Composition drift along a plug-flow SiGe reactor

Silane and germane are consumed at different fractional rates as they pass over a growing SiGe film, unless the factor m defined below equals 1. The problems below turn this into a formula for the film composition at any silane conversion.

CONVENTIONS AND PREMISES

z is the distance from the inlet along the flow. n_Si and n_Ge are the molar flows of silane and germane through the cross-section at z, in mol/s; n_Si0 and n_Ge0 are their inlet values, both positive. The feed ratio is r₀ = n_Ge0/n_Si0. The silane conversion is u = 1 − n_Si/n_Si0, with 0 ≤ u < 1. The film is Si₁₋ₓGeₓ, so x is the atomic fraction of Ge and x/(1−x) is the Ge:Si atom ratio.

The model rests on four premises:

• The reactor runs in steady state.
• The gas is uniform over each cross-section, and both precursors move at the same velocity, without axial mixing.
• Precursor leaves the gas by film growth alone. Each SiH₄ consumed leaves one Si atom in the film, each GeH₄ one Ge atom, and no atom returns to the gas. All surfaces growing at the same z have the same x.
• The local growth law is x/(1−x) = m n_Ge/n_Si, with a constant m > 0.

Each molar flow is the concentration times the common volume flow. The volume flow cancels in n_Ge/n_Si, so the growth law may be read with concentrations or with molar flows, even if the gas expands along the reactor.

PROBLEM 1. From film composition to gas depletion

Let B(z) > 0 be the total amount of Si and Ge atoms taken up by the film per unit length and time. Find how n_Ge changes with n_Si, and show that B drops out.

Solution

Take a slice of reactor between z and z + dz. The film in it takes up B dz atoms per unit time, of which a fraction x is Ge and a fraction 1−x is Si. In steady state the gas loses what the film gains:

  dn_Si/dz = −(1−x) B
  dn_Ge/dz = −x B

Since x < 1, n_Si falls steadily with z and can replace z as the variable. Dividing the second balance by the first gives

  dn_Ge/dn_Si = x/(1−x).

B has cancelled. A growth rate that varies along z changes where a given conversion is reached, but not the relation between the two flows. With the local growth law,

  dn_Ge/dn_Si = m n_Ge/n_Si.

PROBLEM 2. The power law for the gas

Integrate the last equation from the inlet. Then find the germane conversion v = 1 − n_Ge/n_Ge0 that belongs to a silane conversion u.

Solution

Separate the variables:

  dn_Ge/n_Ge = m dn_Si/n_Si.

Integration from the inlet values to the local values gives

  ln(n_Ge/n_Ge0) = m ln(n_Si/n_Si0),

and therefore

  n_Ge/n_Ge0 = (n_Si/n_Si0)^m = (1−u)^m.

The germane conversion is

  v = 1 − (1−u)^m.

For m > 1 and 0 < u < 1, (1−u)^m is smaller than 1−u, so v > u: germane is used up faster, as a fraction of its feed, than silane. For m = 1 the two conversions are equal. For m < 1 silane is used up faster.

PROBLEM 3. The power law for the film

Find the film composition as a function of u, and the slope dx/du.

Solution

The local gas ratio follows from Problem 2:

  n_Ge/n_Si = r₀ (1−u)^m/(1−u) = r₀ (1−u)^(m−1).

One power of 1−u has gone because the silane in the denominator is depleted too. The growth law adds the factor m:

  x/(1−x) = m r₀ (1−u)^(m−1).

Call the right-hand side ρ(u). Solving for x gives

  x = ρ/(1+ρ).

At the inlet, u = 0 and x₀ = m r₀/(1 + m r₀).

For the slope, take the logarithm of the composition law:

  ln[x/(1−x)] = ln(m r₀) + (m−1) ln(1−u).

The derivative of the left-hand side with respect to u is (dx/du)/[x(1−x)]; that of the right-hand side is −(m−1)/(1−u). Hence

  dx/du = −(m−1) x(1−x)/(1−u).

The film becomes poorer in Ge downstream for m > 1 and richer for m < 1. For m = 1 its composition is constant. To first order in u, the change from the inlet is

  x − x₀ ≈ −(m−1) x₀(1−x₀) u.

PROBLEM 4. The mean composition upstream

Collect all the film grown between the inlet and the point of conversion u > 0. Find its Ge:Si atom ratio, first from the gas flows and then from the local composition.

Solution

The film receives n_Ge0 − n_Ge of germanium and n_Si0 − n_Si of silicon per unit time. Their ratio is

  ρ_mean = r₀ v/u = r₀ [1 − (1−u)^m]/u.

The local route averages ρ over the silicon deposited. While the conversion rises by ds, the film gains n_Si0 ds of silicon and ρ(s) n_Si0 ds of germanium per unit time, so

  ρ_mean = (1/u) ∫₀ᵘ m r₀ (1−s)^(m−1) ds = r₀ [1 − (1−u)^m]/u.

The two routes agree. The mean Ge fraction, counted over all deposited atoms, is

  x_mean = ρ_mean/(1 + ρ_mean).

Two limits check the formula. As u → 0, ρ_mean → m r₀, the inlet film ratio. As u → 1, ρ_mean → r₀, because every Si and Ge atom of the feed then enters the film.

For m > 1, ρ falls with u. The mean over the upstream film is then higher than the local value at its downstream end.

PROBLEM 5. The conversion that a tolerance allows

Let m > 1, and let the Ge fraction fall by at most δ below x₀, with 0 < δ < x₀. Find the largest allowed conversion u_δ. Then find the factor by which both precursor feeds must rise to bring a conversion u > u_δ down to u_δ, if the silicon uptake upstream is held fixed.

Solution

At the limit the Ge fraction is x_δ = x₀ − δ. Divide the composition law at u_δ by the same law at the inlet:

  [x_δ/(1−x_δ)] / [x₀/(1−x₀)] = (1−u_δ)^(m−1).

The factor m r₀ has cancelled. Solving for the conversion,

  u_δ = 1 − { x_δ(1−x₀) / [x₀(1−x_δ)] }^(1/(m−1)).

Since x falls steadily with u, every smaller conversion also meets the tolerance.

If the film upstream takes up an amount U of silicon per unit time, then u = U/n_Si0. At fixed U, the conversion is inversely proportional to the silane feed. The silane feed must therefore rise by the factor u/u_δ. The germane feed must rise by the same factor to keep r₀, and with it x₀, unchanged.

PROBLEM 6. A horizontal reactor with silane and germane

A model horizontal reactor obeys the four premises with an assumed m = 3. The feed ratio is r₀ = 0.1, and the silane conversion at the downstream edge of the wafer is u = 0.05. Find the germane conversion, the local film composition at the inlet and at this edge, and the mean composition of all film grown between them. Does the film meet a tolerance of δ = 0.01?

Solution

Problem 2 gives the germane conversion:

  v = 1 − (1 − 0.05)^3 = 0.143.

The composition law gives, at the inlet, at half the final conversion and at the edge:

  u = 0: x/(1−x) = 0.3000, x = 0.2308
  u = 0.0250: x/(1−x) = 0.2852, x = 0.2219
  u = 0.05: x/(1−x) = 0.2707, x = 0.2131

The Ge fraction falls by 0.0177 between the inlet and the edge. The first-order formula of Problem 3 gives a fall of 0.0178, which differs from the full result by 0.26 %.

For the film grown between the inlet and the edge, Problem 4 gives ρ_mean = 0.2853 and x_mean = 0.2219. This lies between the inlet and edge values, as it must for a composition that falls steadily.

The Ge fraction of the film is plotted against the silane conversion u for m = 3 and r₀ = 0.1, both as the local value x and as the mean x_mean over all film grown upstream. The two curves separate as u rises: the local value falls towards zero, while the mean approaches the Ge fraction of the feed, r₀/(1+r₀) = 0.0909, marked by the horizontal line.

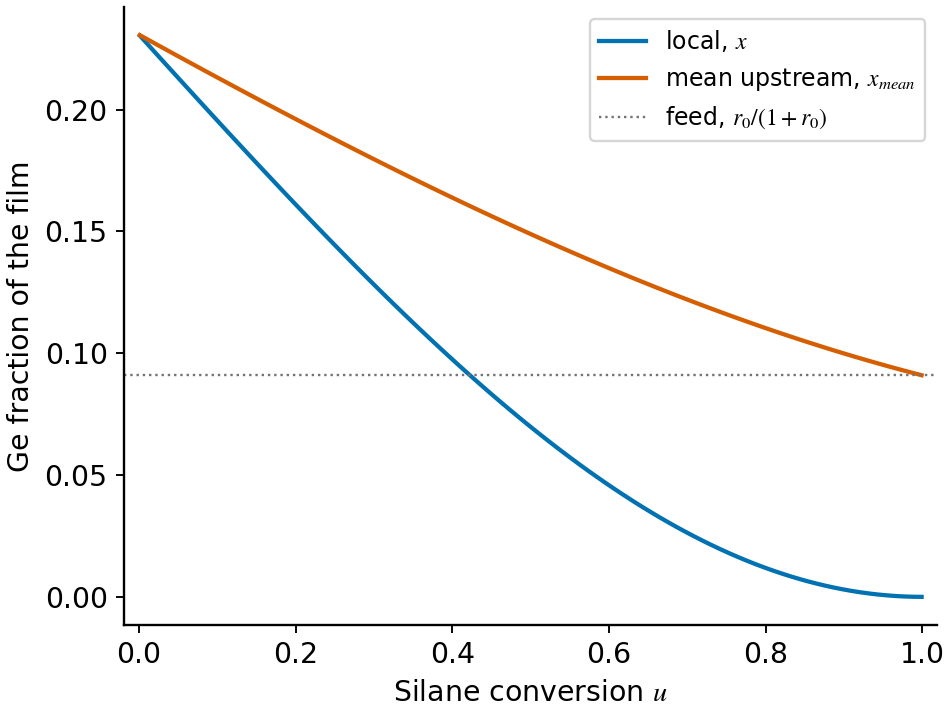

The fall exceeds the tolerance. Problem 5 gives the allowed conversion

  u_δ = 0.0282.

At fixed silicon uptake, both precursor feeds must rise by a factor of 1.77 to bring the edge of the wafer to this conversion. The Ge fraction there is then x₀ − δ = 0.2208.